\section*{Threshold of thermal bistability in a microring}

\subsection*{Statement}

A ring resonance of cold angular frequency $\omega_0$ and full width at half maximum $\kappa$ is driven by a laser of angular frequency $\omega_L$. Absorbed light heats the ring and lowers the resonance frequency by $\delta$. In half linewidths,
\begin{equation}
y=\frac{2\delta}{\kappa},\qquad d=\frac{2(\omega_0-\omega_L)}{\kappa},\qquad x=d-y .
\end{equation}
Thus $d>0$ places the laser on the red side of the cold resonance, and $x$ is the detuning from the hot resonance.

Assume that the steady shift is proportional to the absorbed power, and that heating displaces the absorption line without changing its height or shape. Let the line shape $L(x)$ be positive and continuously differentiable, with peak $L(0)=1$, vanishing tails and a point of steepest descent. The steady states obey
\begin{equation}\label{eq:general}
y=p\,L(d-y),
\end{equation}
where $p$, proportional to the input power, is the shift reached when the laser sits on the hot resonance.

\textbf{General criterion.} There is one steady state at every $d$ if $p<p_c$, and there are at least three over some interval of $d$ if $p>p_c$, where
\begin{equation}\label{eq:slope}
p_c=\frac{1}{\max_x\,[-L'(x)]}.
\end{equation}

\textbf{Lorentzian ring.} For a single mode,
\begin{equation}\label{eq:state}
y=\frac{p}{1+(d-y)^2},
\end{equation}
and the three states emerge from the point
\begin{equation}\label{eq:cusp}
p_c=\frac{8}{3\sqrt3},\qquad d_c=\sqrt3,\qquad y_c=\frac{2}{\sqrt3}.
\end{equation}
The on-resonance shift $p\kappa/2$ must therefore exceed $4/(3\sqrt3)=0.770$ of the full linewidth. If the ring has a single thermal relaxation time $\tau$ and $p<\kappa\tau$, the outer two of three distinct states are stable and the middle one is unstable.

\subsection*{Proof of the general criterion}

In terms of $x$, Eq.~\eqref{eq:general} reads
\begin{equation}\label{eq:h}
d=h(x)\equiv x+pL(x),\qquad h'(x)=1+pL'(x).
\end{equation}
The function $h$ runs from $-\infty$ to $+\infty$. For $p<p_c$ its slope is positive everywhere, so it takes each value once. For $p>p_c$ it decreases on some interval. Each value passed during that descent is also taken before and after it, which gives at least three solutions.

\subsection*{Model: one mode and one temperature}

The mode amplitude $a$ is taken in the frame of the laser, with fields varying as $e^{-i\omega_Lt}$, and $|a|^2$ is the stored energy. Energy decays at the rate $\kappa=\kappa_i+\kappa_e$, the sum of intrinsic loss and coupling to a bus waveguide that carries the input power $P$. The part $\kappa_a=\eta\kappa_i$ of the intrinsic loss produces heat. The ring has a uniform temperature rise $\theta$ and a thermal resistance $R$ to a bath at fixed temperature. All these coefficients are constant, and the thermal shift $\delta=g\theta$ is the sole nonlinearity:
\begin{equation}\label{eq:model}
\begin{aligned}
\dot a&=\left[i(\omega_L-\omega_0+g\theta)-\frac{\kappa}{2}\right]a+\sqrt{\kappa_eP},\\
\tau\dot\theta&=R\kappa_a|a|^2-\theta .
\end{aligned}
\end{equation}
At fixed circumference the resonance condition holds $\omega\,n_{\rm eff}(\omega,T)$ constant, where $n_{\rm eff}$ is the effective index. To first order in $\theta$ this gives $g=\omega_0\beta/n_g$, with the group index $n_g=n_{\rm eff}+\omega\,\partial n_{\rm eff}/\partial\omega$ and $\beta=\partial n_{\rm eff}/\partial T$, both taken positive.

With $t'=\kappa t/2$, $b=a\sqrt{2gR\kappa_a/\kappa}$ and $\varepsilon=2/(\kappa\tau)$, the model becomes
\begin{equation}\label{eq:scaled}
\frac{\mathrm db}{\mathrm dt'}=-[1+i(d-y)]\,b+\sqrt p,\qquad
\frac{\mathrm dy}{\mathrm dt'}=\varepsilon\,(|b|^2-y),
\end{equation}
where
\begin{equation}\label{eq:p}
p=\frac{8gR\kappa_a\kappa_e}{\kappa^3}\,P .
\end{equation}
Setting both derivatives to zero gives $y=|b|^2=p/(1+x^2)$, which is Eq.~\eqref{eq:state}.

\subsection*{Solution in closed form}

The steady states are the positive roots of $F(y)=p$, where
\begin{equation}\label{eq:F}
\begin{aligned}
F(y)&=y\,[1+(d-y)^2],\\
F'(y)&=3y^2-4dy+1+d^2=1+x^2-2xy .
\end{aligned}
\end{equation}
For $d\le\sqrt3$, $F$ increases throughout $y>0$ and the state is unique. For $d>\sqrt3$, $F$ has a maximum at $y_-$ and a minimum at $y_+$:
\begin{equation}\label{eq:folds}
\begin{aligned}
y_\pm&=\tfrac13\left(2d\pm\sqrt{d^2-3}\right),\\
p_\pm&\equiv F(y_\mp)=\tfrac{2}{27}\left[d(d^2+9)\pm(d^2-3)^{3/2}\right].
\end{aligned}
\end{equation}
Three distinct states exist for $p_-<p<p_+$. The substitution $y=\tfrac23\,(d+\sqrt{d^2-3}\,\cos\psi)$ turns the cubic into an equation for $\cos3\psi$, and yields
\begin{equation}\label{eq:roots}
\begin{aligned}
y_k&=\frac23\left[d+\sqrt{d^2-3}\,\cos\frac{\phi-2\pi k}{3}\right],\qquad k=0,1,2,\\
\cos\phi&=\frac{27p-2d(d^2+9)}{2(d^2-3)^{3/2}} .
\end{aligned}
\end{equation}

The two edges $p_\pm$ meet at $d=\sqrt3$, where $F(y)-8/(3\sqrt3)=(y-2/\sqrt3)^3$. Along either edge $F'=0$, so its slope with respect to $d$ is $\partial F/\partial d=2xy=1+x^2\ge1$. Both edges therefore rise without bound from their common value $8/(3\sqrt3)$. No detuning gives three states at or below this value. Above it they occur for $d_1<d<d_2$, where $p_+(d_1)=p=p_-(d_2)$. This proves Eq.~\eqref{eq:cusp}.

\subsection*{Stability}

Perturb a steady state of phase $\chi$ by writing $b=e^{i\chi}(\sqrt y+u+iv)$ and replacing $y$ by $y+z$. To first order, Eq.~\eqref{eq:scaled} gives
\begin{equation}
\frac{\mathrm d}{\mathrm dt'}\begin{pmatrix}u\\v\\z\end{pmatrix}=
\begin{pmatrix}-1&x&0\\-x&-1&\sqrt y\\2\varepsilon\sqrt y&0&-\varepsilon\end{pmatrix}
\begin{pmatrix}u\\v\\z\end{pmatrix}.
\end{equation}
Solutions proportional to $e^{st'}$ require
\begin{equation}\label{eq:char}
(s+\varepsilon)\left[(s+1)^2+x^2\right]-2\varepsilon xy=0 .
\end{equation}
Written as $s^3+c_2s^2+c_1s+c_0$, this polynomial has $c_2=2+\varepsilon$, $c_1=1+x^2+2\varepsilon$ and $c_0=\varepsilon F'(y)$. The middle state has $F'<0$, hence a positive real root, and is unstable. The outer states have $c_0>0$, and by the Routh--Hurwitz criterion they are stable if
\begin{equation}
c_2c_1-c_0=2\left[(1+\varepsilon)^2+x^2+\varepsilon xy\right]>0 .
\end{equation}
Since $|x|y=p|x|/(1+x^2)\le p/2$, a sufficient condition is $\varepsilon p<2$, that is, $p<\kappa\tau$. This completes the proof of the statement.

In the limit $\varepsilon\to0$ at fixed $s/\varepsilon$, Eq.~\eqref{eq:char} gives the growth rate $\Gamma=\kappa s/2$ of the slow, thermal perturbation:
\begin{equation}\label{eq:slow}
\Gamma\tau=-\frac{F'(y)}{1+x^2}.
\end{equation}

\subsection*{Comparison with the general criterion}

For $L=1/(1+x^2)$ the descent $-L'=2x/(1+x^2)^2$ is steepest at $x=1/\sqrt3$, where it equals $3\sqrt3/8$. Equation~\eqref{eq:slope} thus returns the $p_c$ found from the cubic, and the steepest point coincides with $d_c-y_c$. There $L=3/4$, so the actual shift at onset is three quarters of the on-resonance shift. In any steady state $h'(x)=F'(y)/(1+x^2)$. The descending part of $h$ is therefore the unstable branch of the model, and Eq.~\eqref{eq:slow} reads $\Gamma\tau=-h'(x)$.

\subsection*{Threshold power and numbers}

With the intrinsic quality factor $Q_i=\omega_0/\kappa_i$ and the coupling ratio $r=\kappa_e/\kappa_i$, Eqs.~\eqref{eq:cusp} and \eqref{eq:p} give
\begin{equation}\label{eq:Pc}
P_c=\frac{n_g}{3\sqrt3\,\eta\beta RQ_i}\,\frac{(1+r)^3}{r}.
\end{equation}
At fixed $r$ and $\eta$ the threshold falls as $1/Q_i$; at fixed $r$ and $\kappa_a$ it falls as $1/Q_i^2$. As a function of $r$ it is lowest at $r=1/2$, where it is $27/32$ of its value at critical coupling, $r=1$.

Take a model of a silicon nitride ring, critically coupled at a vacuum wavelength of 1550 nm. Its assumed parameters are $Q_i=8$ million, $n_g=2$, $\beta=20$ ppm/K, $\eta=0.2$, $R=1000$ K/W and $\tau=10$ $\mu$s; the results that follow are the model's. The loaded quality factor $\omega_0/\kappa$ is 4 million, the linewidth is $\kappa/2\pi=48.4$ MHz, and $g/2\pi=1.93$ GHz/K. The threshold is $P_c=96.2$ $\mu$W. At this power the on-resonance shift is 37.2 MHz, produced by a temperature rise of 19.2 mK. Bistability first appears with the laser 41.9 MHz below the cold resonance.

Now set $p=4$, which requires $P=250$ $\mu$W and lies below $\kappa\tau=3038$. At $d=3$ the cubic factorises,
\begin{equation}
F(y)-4=(y-2)(y^2-4y+2),
\end{equation}
with roots $2-\sqrt2$, $2$ and $2+\sqrt2$, in agreement with Eq.~\eqref{eq:roots} for $\phi=\pi/2$. The slopes $F'$ are $4$, $-2$ and $4$, so the limit \eqref{eq:slow} gives $\Gamma\tau=-(2-\sqrt2)$, $1$ and $-(2+\sqrt2)$. By energy conservation the bus transmits $P-\kappa_i|a|^2$, which at critical coupling is the fraction $1-y/p$ of the input. The table lists the three states, with $\Gamma\tau$ computed from Eq.~\eqref{eq:char} at the model's finite $\varepsilon$.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $y$ & $\theta$ (mK) & Transmission & $\Gamma\tau$\\
\hline
cold, stable & 0.586 & 7.32 & 0.854 & $-0.586$\\
middle, unstable & 2 & 25 & 0.500 & $0.999$\\
hot, stable & 3.41 & 42.7 & 0.146 & $-3.42$\\
\hline
\end{tabular}
\end{center}

At this power Eq.~\eqref{eq:folds} gives $d_1=2.72$ and $d_2=4.06$. A laser swept quasistatically toward lower frequency holds the ring on the hot branch until that branch ends, 98.2 MHz below the cold resonance. On the return sweep the ring stays on the cold branch until the offset has fallen to 65.8 MHz. The hysteresis loop is 32.4 MHz wide.

The detuning $x$ from the hot resonance is varied in the plot of $d=h(x)$ for the Lorentzian ring at three powers; the steady states are the crossings of a curve with a horizontal line at the laser's $d$. At $p=p_c/2$ the curve rises everywhere, and at $p=p_c$ it acquires a horizontal tangent at $x=1/\sqrt3$. At $p=4$ it descends along the unstable branch from $d_2=4.06$ to $d_1=2.72$, the edges of the hysteresis loop, so every $d$ between them has three states.

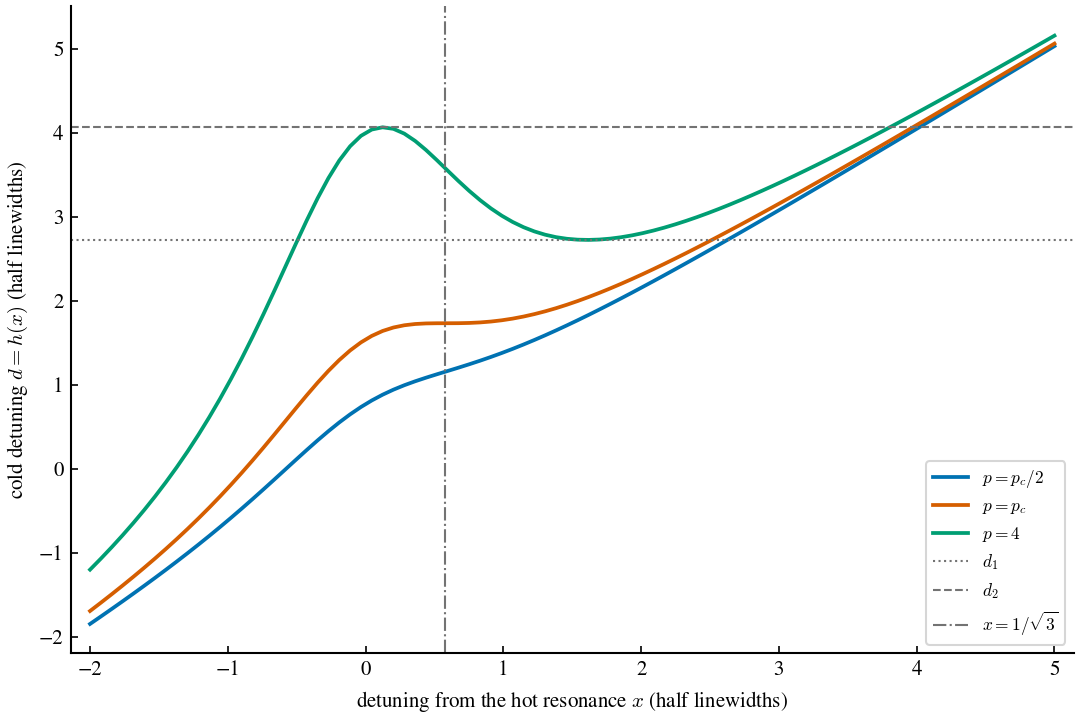

